At "N − 2". In the constrained functional renormalization group, the one-loop direct particle-hole term for N spin flavours carries the factor N − 2. For N = 2, the screening of the constrained random phase approximation (cRPA) therefore cancels at this order. The assumption examined here is that the density interaction is independent of momentum.

At "constrained". Model the benzene π system as a six-site ring with hopping t > 0 and orbital energies ε(k) = −2t cos(πk/3), k modulo 6. The occupation n(k) is 1 for k = 0, ±1 and 0 otherwise. The frontier orbitals ±1, ±2 are kept; 0 and 3 are folded out. A loop counts if at least one of its lines is folded out. We work at zero temperature, zero frequency transfer and second order in the interaction. Its flavour-conserving amplitude for momentum transfer q is v(q)/6, with v even.

At "direct channel". Let electrons of flavours σ ≠ σ′ scatter as k → k+q and k′+q → k′. They communicate through a particle-hole pair (p, p+q) of flavour s. First-order perturbation theory gives its static response as −w(p), where

w(p) = [n(p) − n(p+q)]/[ε(p+q) − ε(p)],

and w = 0 for equal occupations. The pair couples to the first electron with [v(q) − δ(s,σ)v(p−k)]/6, Hartree minus exchange, and to the second likewise with σ′, k′. Multiplying response and couplings, then summing over s and the counted p (Σ′), changes v by

Δv(q) = −(1/6) Σ′ w(p) v(q) [Nv(q) − v(p−k) − v(p−k′)].  (1)

The first term is the bubble, −Nχv², with χ(q) = (1/6) Σ′ w(p). It is the second-order term of the cRPA interaction v/(1 + Nχv). The other two are the vertex corrections.

At "cancels". The assumption enters here. The bubble samples v at the external transfer q, whereas each vertex correction also samples it at a loop transfer. An on-site interaction, v = U, makes these equal:

Δv = −(N − 2)χU².

The ratio of vertex corrections to bubble is −2/N, which vanishes as N → ∞ and is −1 for N = 2. The crossed particle-hole and particle-particle terms are separate additions to (1).

At "independent of momentum". Drop this by adding a nearest-neighbour repulsion V, so that v(q) = U + 2 cos(πq/3)·V. The contributing loops are:

q = 0, ±1: none.
q = 2: p = 0, 1, 3, 4, each with gap 3t, so χ = 2/(9t). Reflection gives q = −2.
q = 3: p = 0, 3, each with gap 4t, so χ = 1/(12t).

They come in partners p, p+3 of equal weight, for which cos[π(p−k)/3] has opposite signs. Thus v(p−k) and v(p−k′) each average to U, and (1) becomes

Δv(q) = −χ(q) v(q) [Nv(q) − 2U].

The factor N − 2 has become N − 2U/v(q). For N = 2,

Δv(2) = 4(U − V)V/(9t),
Δv(3) = 2(U/2 − V)V/(3t).

The first correction is linear in V: 4UV/(9t) and UV/(3t). For 0 < V < U/2 both Δv are positive, so the direct channel strengthens the repulsion that the bubble weakens.

At "how large". Take the assumed model parameters t = 2.5 eV, U = 5 eV and V = 1 eV, with N = 2. In eV:

q | bare v | bubble | vertex corrections | sum Δv
2 | 4 | −2.84 | 3.56 | 0.711
3 | 3 | −0.600 | 1 | 0.400

The terms linear in V alone give 0.889 eV and 0.667 eV. In this model the direct term, zero at V = 0, raises the bare amplitudes by 17.8% (q = 2) and 13.3% (q = 3). Its magnitude is 25% and 66.7% of the respective cRPA bubble, and its sign is opposite.

The direct term Δv is plotted against V for both momentum transfers, together with the terms linear in V, at fixed t = 2.5 eV, U = 5 eV and N = 2. Both corrections rise from zero at V = 0, where the cancellation is complete, and fall increasingly below their linear terms as V grows. At V = 2.5 eV the bare amplitude v(3) vanishes and Δv(3) changes sign, while the correction at the smaller transfer reaches its maximum.

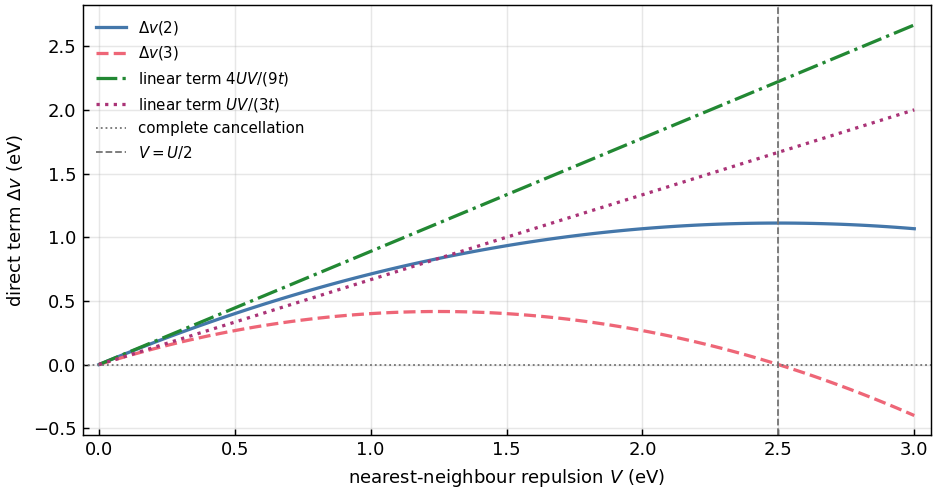

